# Spatial-correlation gain in wafer-to-wafer stacking

## Statement

A stack of $n$ wafers has $N$ die sites, labelled $i$ in the coordinates of the finished stack. Angle brackets denote the average over sites, $\langle f\rangle=N^{-1}\sum_i f(i)$. The **yield map** $y_k(i)$ of wafer $k$ is the probability that its die at site $i$ is good. The mean, the relative deviation and the relative spatial standard deviation of this map are defined by

$$Y_k=\langle y_k\rangle>0,\qquad \delta_k=\frac{y_k}{Y_k}-1,\qquad v_k=\sqrt{\langle\delta_k^2\rangle},$$

so that $\langle\delta_k\rangle=0$. Three premises hold throughout.

1. The maps are fixed, and at each site the $n$ dies are good or bad independently of one another.
2. Stacking is blind: no test result influences which dies are joined.
3. A stack is good when all its dies are good, and bad otherwise. Bonding adds no failures.

The **stack yield** $S_n$ is the expected fraction of good stacks. The **gain** is its ratio to the product of the mean yields, $G_n=S_n/(Y_1\cdots Y_n)$.

**Result.** Let $n\ge2$ wafers share one map $y$ in stack coordinates, with mean $Y$, relative deviation $\delta$ and relative standard deviation $v$. Then

$$Y^n\le Y^n(1+v^2)^{n-1}\le S_n\le Y \tag{1}$$

and

$$S_n=Y^n\left[1+\frac{n(n-1)}{2}v^2+E_n\right]. \tag{2}$$

The remainder vanishes for $n=2$. For $n\ge3$, with $\varepsilon=\max|\delta|$, it obeys

$$|E_n|\le\binom n3\,\varepsilon\,(1+\varepsilon)^{n-3}\,v^2. \tag{3}$$

For small variation, $n\varepsilon\ll1$, the stack yield is therefore $S_n\approx Y^n[1+n(n-1)v^2/2]$.

Problems 1 to 3 prove these statements. Problem 4 evaluates them for a radial map, Problem 5 treats a wafer that is turned over, and Problem 6 applies the results to a cache wafer bonded to a logic wafer.

## Problem 1. Stack yield as a site average

Show that $S_n=\langle y_1\cdots y_n\rangle$. For two wafers with $v_1,v_2>0$, show that

$$G_2=1+\langle\delta_1\delta_2\rangle=1+\rho\,v_1v_2,\qquad \rho=\frac{\langle\delta_1\delta_2\rangle}{v_1v_2}, \tag{4}$$

where the map correlation $\rho$ lies between $-1$ and $1$. Then suppose that the finished stacks are screened by a test that passes a stack when die 1 is good, rejects it otherwise, and does not examine die 2. Find the **escape fraction** $q$, the probability that a stack from a randomly chosen site is bad given that it has passed.

**Solution.** Let $X_k(i)$ be 1 for a good die and 0 for a bad one. By premise 3 the fraction of good stacks is $\langle X_1\cdots X_n\rangle$. By premises 1 and 2 the product at site $i$ has the expectation $y_1(i)\cdots y_n(i)$. Expectation is linear, so

$$S_n=\langle y_1\cdots y_n\rangle. \tag{5}$$

This step needs no independence between different sites.

For two wafers, insert $y_k=Y_k(1+\delta_k)$:

$$S_2=Y_1Y_2\left[1+\langle\delta_1\rangle+\langle\delta_2\rangle+\langle\delta_1\delta_2\rangle\right].$$

The two linear terms vanish, which gives (4). The Cauchy–Schwarz inequality gives $|\langle\delta_1\delta_2\rangle|\le v_1v_2$, hence $|\rho|\le1$.

A stack from a site chosen uniformly at random passes the test with probability $Y_1$, and it is good with probability $S_2$. Every good stack passes, so

$$q=1-\frac{S_2}{Y_1}=1-Y_2G_2. \tag{6}$$

Given a good die 1, die 2 is thus good with probability $Y_2G_2$ instead of $Y_2$. The dies are independent at a fixed site, but a good die 1 weights the sites in proportion to $y_1$. For $\rho>0$ this weighting raises the average of $y_2$.

## Problem 2. Bounds for a shared map

Prove (1). Show that $S_n=Y^n$ requires a uniform map, and find a map that attains the upper bound.

**Solution.** For a shared map, (5) reads $S_n=\langle y^n\rangle$. For an integer $m\ge1$ the function $t^m$ is convex on $t\ge0$, so it lies on or above its tangent at any $t_0>0$:

$$t^m\ge t_0^m+m\,t_0^{m-1}(t-t_0).$$

Put $t=y$ and $m=n-1$, multiply by $y\ge0$ and average:

$$\langle y^n\rangle\ge Y t_0^{n-1}+(n-1)\,t_0^{n-2}\left(\langle y^2\rangle-t_0Y\right).$$

Since $\langle y^2\rangle=Y^2(1+v^2)$, the choice $t_0=Y(1+v^2)$ removes the last term and leaves

$$S_n\ge Y^n(1+v^2)^{n-1}\ge Y^n.$$

The second inequality is strict for $v>0$. Hence $S_n=Y^n$ requires $v=0$, and a uniform map does give $S_n=Y^n$.

A probability satisfies $0\le y\le1$, so $y^n\le y$ and $S_n\le Y$. If the map is 0 or 1 at every site, then $y^n=y$ and $S_n=Y$: the bad dies of all wafers lie at the same sites, and adding a wafer costs no yield. For such a map $1+v^2=1/Y$, so the lower bound $Y^n(1+v^2)^{n-1}$ also equals $Y$.

## Problem 3. Small variation

Prove (2) and (3), and find a condition under which the remainder is small compared with the quadratic term.

**Solution.** The gain is $G_n=\langle(1+\delta)^n\rangle$. The binomial theorem and $\langle\delta\rangle=0$ give

$$G_n=1+\binom n2v^2+\sum_{j=3}^{n}\binom nj\langle\delta^j\rangle.$$

This is (2), with $E_n$ equal to the sum. Each of the $n(n-1)/2$ pairs of wafers contributes the term $v^2$ that (4) gives for $\rho=1$. For $n=2$ the sum is empty, and for $n=3$ it is $\langle\delta^3\rangle$.

For $n\ge3$, Taylor's theorem with the Lagrange remainder gives, at each site,

$$(1+\delta)^n=1+n\delta+\binom n2\delta^2+\binom n3(1+\xi)^{n-3}\delta^3,$$

with $\xi$ between 0 and $\delta$. Because $-1\le\delta\le\varepsilon$, we have $0\le1+\xi\le1+\varepsilon$. Also $|\delta|^3\le\varepsilon\delta^2$. Averaging the magnitude of the last term proves (3).

For $v>0$, division by the quadratic term gives

$$\frac{|E_n|}{\binom n2v^2}\le\frac{n-2}{3}\,\varepsilon\,(1+\varepsilon)^{n-3}\le\frac{n\varepsilon}{3}\,e^{n\varepsilon}.$$

The condition $n\varepsilon\ll1$ is therefore sufficient. It involves the number of wafers as well as the variation of the map.

## Problem 4. A radial defect map

Model the wafer as a disc of radius $r_w$ with sites spread continuously and uniformly over it, and write $s=r/r_w$ for the scaled distance from the centre. Let the number of fatal defects in a die be Poisson distributed with mean $a+bs^2$, where $a\ge0$ and $b>0$. A die is good when it has no fatal defect. Find $Y$, $G_n$, $v$ and $\varepsilon$, and evaluate (1) to (3) for the assumed values $a$ = 0.05 and $b$ = 0.6.

**Solution.** The site average becomes an area average. It is still linear, preserves inequalities and satisfies $\langle1\rangle=1$, so the proofs above carry over. The variable $u=s^2$ is the fraction of the area inside radius $r$ and is uniformly distributed between 0 and 1. The Poisson probability of no defect is $y=e^{-a-bu}$. With $f(z)=(1-e^{-z})/z$,

$$S_n=\int_0^1e^{-n(a+bu)}\,du=e^{-na}f(nb),\qquad Y=e^{-a}f(b),$$

and therefore

$$G_n=\frac{f(nb)}{f(b)^n},\qquad v^2=G_2-1=\frac b2\coth\frac b2-1.$$

The uniform defect background $a$ lowers the yield but cancels from the gain.

The map decreases with $u$, so $\delta$ has its positive extreme $1/f(b)-1$ at the centre and its negative extreme $e^{-b}/f(b)-1$ at the edge. Their sum is $b\coth(b/2)-2=2v^2>0$. The centre value therefore has the larger magnitude, and $\varepsilon=1/f(b)-1$.

For the assumed parameters the model has $Y$ = 0.715, $v$ = 0.173 and $\varepsilon$ = 0.330. The yields, the gains and the bounds are as follows.

| $n$ | $Y^n$ | $S_n$ | $G_n$ | $(1+v^2)^{n-1}$ | $1+\binom n2v^2$ | $E_n$ | Bound (3) |
|---|---|---|---|---|---|---|---|
| 2 | 0.512 | 0.527 | 1.0298 | 1.0298 | 1.0298 | 0 | 0 |
| 3 | 0.366 | 0.399 | 1.0905 | 1.0605 | 1.0895 | 0.0011 | 0.0098 |
| 4 | 0.262 | 0.310 | 1.1848 | 1.0922 | 1.1789 | 0.0059 | 0.0523 |
| 8 | 0.069 | 0.139 | 2.0208 | 1.2284 | 1.8350 | 0.1858 | 2.2907 |

Down the table the gain rises while the stack yield falls. The remainder is 1.2 % of the quadratic term for three wafers and 22 % for eight.

Compared with the exact gain $G_n$, the small-variation form $1+n(n-1)v^2/2$ falls short by less than the lower bound $(1+v^2)^{n-1}$ does, as the plot shows for the radial map with $b$ = 0.6 and $n$ drawn as a continuous variable. All three curves coincide at $n=2$, and for this map the small-variation form stays close to the exact gain up to about $n\varepsilon=1$. Beyond that the gap widens: at $n=8$ the exact gain is 2.02, against 1.84 from the small-variation form and 1.23 from the bound.

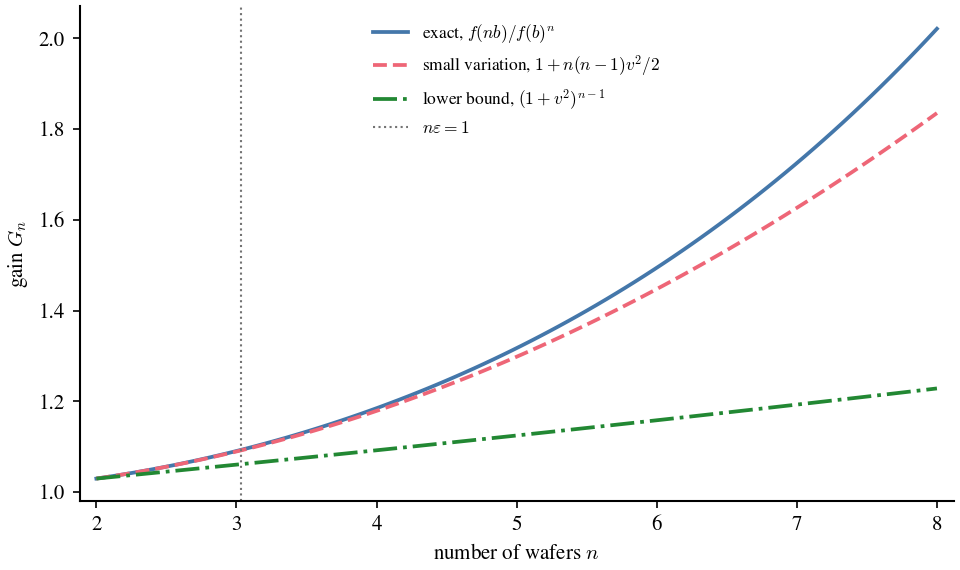

## Problem 5. Turning a wafer over

Let two maps be given in the wafers' own coordinates, each seen from the device side. In face-to-back bonding the wafers are joined without rotation, so site $i$ meets site $i$. In face-to-face bonding wafer 2 is turned over about a diameter, so site $i$ meets its mirror image $Mi$. Assume that the site layout is symmetric under this reflection. Find both gains, and show that equal maps can give a face-to-face gain below 1.

**Solution.** Split each relative deviation, in its wafer's own coordinates, into an even and an odd part:

$$\delta_k^{e}(i)=\frac{\delta_k(i)+\delta_k(Mi)}{2},\qquad \delta_k^{o}(i)=\frac{\delta_k(i)-\delta_k(Mi)}{2}.$$

The reflection permutes the sites and leaves averages unchanged. The product of an even and an odd function changes sign under it, so its average is zero.

In stack coordinates wafer 2 has the deviation $\delta_2^e-\delta_2^o$ when turned over and $\delta_2^e+\delta_2^o$ otherwise. Equation (4) then gives

$$G_\mp=1+C_e\mp C_o,\qquad C_e=\langle\delta_1^e\delta_2^e\rangle,\qquad C_o=\langle\delta_1^o\delta_2^o\rangle. \tag{7}$$

Here and below the upper sign denotes face-to-face bonding and the lower sign face-to-back bonding.

For equal maps, $C_e=v_e^2$ and $C_o=v_o^2$ are the variances of the two parts, and $v^2=v_e^2+v_o^2$. Thus $G_+=1+v^2$, while $G_-=1+v_e^2-v_o^2$. A radial map has no odd part and keeps its whole gain. A map with $v_o>v_e$ has $G_-<1$. The bound $S_n\ge Y^n$ is thus a statement about maps that coincide in stack coordinates.

## Problem 6. An SRAM cache wafer on a logic wafer

A model cache wafer (C) is bonded blind to a model logic wafer (L). Both are discs as in Problem 4, and in its own polar coordinates each has the defect density

$$D(s,\theta)=D_0+D_1s^2+D_2\,s\cos\theta.$$

Fatal defects are Poisson distributed with mean $A_kD$, so $y_k=e^{-A_kD}$. The critical area $A_k$ is the effective area in which a defect is fatal; for the cache it counts the defects that remain fatal after repair. All parameters are assumed:

- $D_0$ = 0.1 cm⁻², $D_1$ = 0.8 cm⁻² and $D_2$ = 0.2 cm⁻²;
- $A_L$ = 1.0 cm² and $A_C$ = 0.5 cm²;
- $N$ = 600 sites, with site averages replaced by area averages.

Turning the cache wafer over maps $\theta$ to $\pi-\theta$. For both bonding orientations find the stack yield, the gain and the escape fraction of a screen that tests the logic die alone. Compare them with the estimate that uses the product of the mean yields.

**Solution.** The smallest density is $D_0-D_2^2/(4D_1)$ = 0.0875 cm⁻². It is positive, so both maps are valid probabilities.

The angular average of $e^{-z\cos\theta}$ is the modified Bessel function $I_0(z)$. All the required averages therefore follow from

$$H(p,w)=\left\langle e^{-ps^2-ws\cos\theta}\right\rangle=\int_0^1e^{-pu}\,I_0\!\left(w\sqrt u\right)du.$$

For a single wafer,

$$Y_k=e^{-A_kD_0}\,H(A_kD_1,\,A_kD_2).$$

The same expression with $2A_k$ in place of $A_k$ gives $\langle y_k^2\rangle$, and $v_k^2=\langle y_k^2\rangle/Y_k^2-1$. The logic wafer has $Y_L$ = 0.626 and $v_L$ = 0.244. The cache wafer has $Y_C$ = 0.785 and $v_C$ = 0.124.

In the product $y_Ly_C$ the exponents add. Turning the cache wafer over reverses the sign of its $\cos\theta$ term, so (5) gives

$$S_\mp=e^{-(A_L+A_C)D_0}\,H\big((A_L+A_C)D_1,\,(A_L\mp A_C)D_2\big).$$

Then $G_\mp=S_\mp/(Y_LY_C)$. The correlation follows from (4), and the escape fraction from (6) with the logic die as die 1.

| Case | $\rho$ | Gain | Stack yield | Expected good stacks | Escape fraction (%) |
|---|---|---|---|---|---|
| Product of means | 0 | 1 | 0.4910 | 294.6 | 21.5 |
| Face to face | 0.725 | 1.0218 | 0.5017 | 301.0 | 19.8 |
| Face to back | 0.998 | 1.0301 | 0.5058 | 303.5 | 19.1 |

The small-variation form separates the two sources of the gain. To first order in $A_k$,

$$\delta_k\approx-A_k\left(D-\langle D\rangle\right)=-A_k\left[D_1\left(s^2-\tfrac12\right)+D_2\,s\cos\theta\right].$$

The first term is even under the reflection and the second is odd. Since $\langle(s^2-\tfrac12)^2\rangle=1/12$ and $\langle s^2\cos^2\theta\rangle=1/4$, equation (7) becomes

$$G_\mp\approx1+A_LA_C\left(\frac{D_1^2}{12}\mp\frac{D_2^2}{4}\right).$$

This gives 1.0217 face to face and 1.0317 face to back, against 1.0218 and 1.0301 from the integrals. The radial term adds to the gain in both orientations, while the linear term adds in one and subtracts in the other.

Face to back, the two similar maps have $\rho$ close to 1. The gain is then close to its Cauchy–Schwarz limit $1+v_Lv_C$ = 1.0302, which is the shared-map result (2) for $n=2$ with $v^2$ replaced by $v_Lv_C$. Turning the cache wafer over lowers the gain by $2C_o$ = 0.0082.

In this model the product of the mean yields underestimates the stack yield in both orientations, by 6.4 good stacks per wafer pair face to face and by 8.9 face to back. It overestimates the escape fraction of the logic screen by 1.7 and 2.4 percentage points, respectively.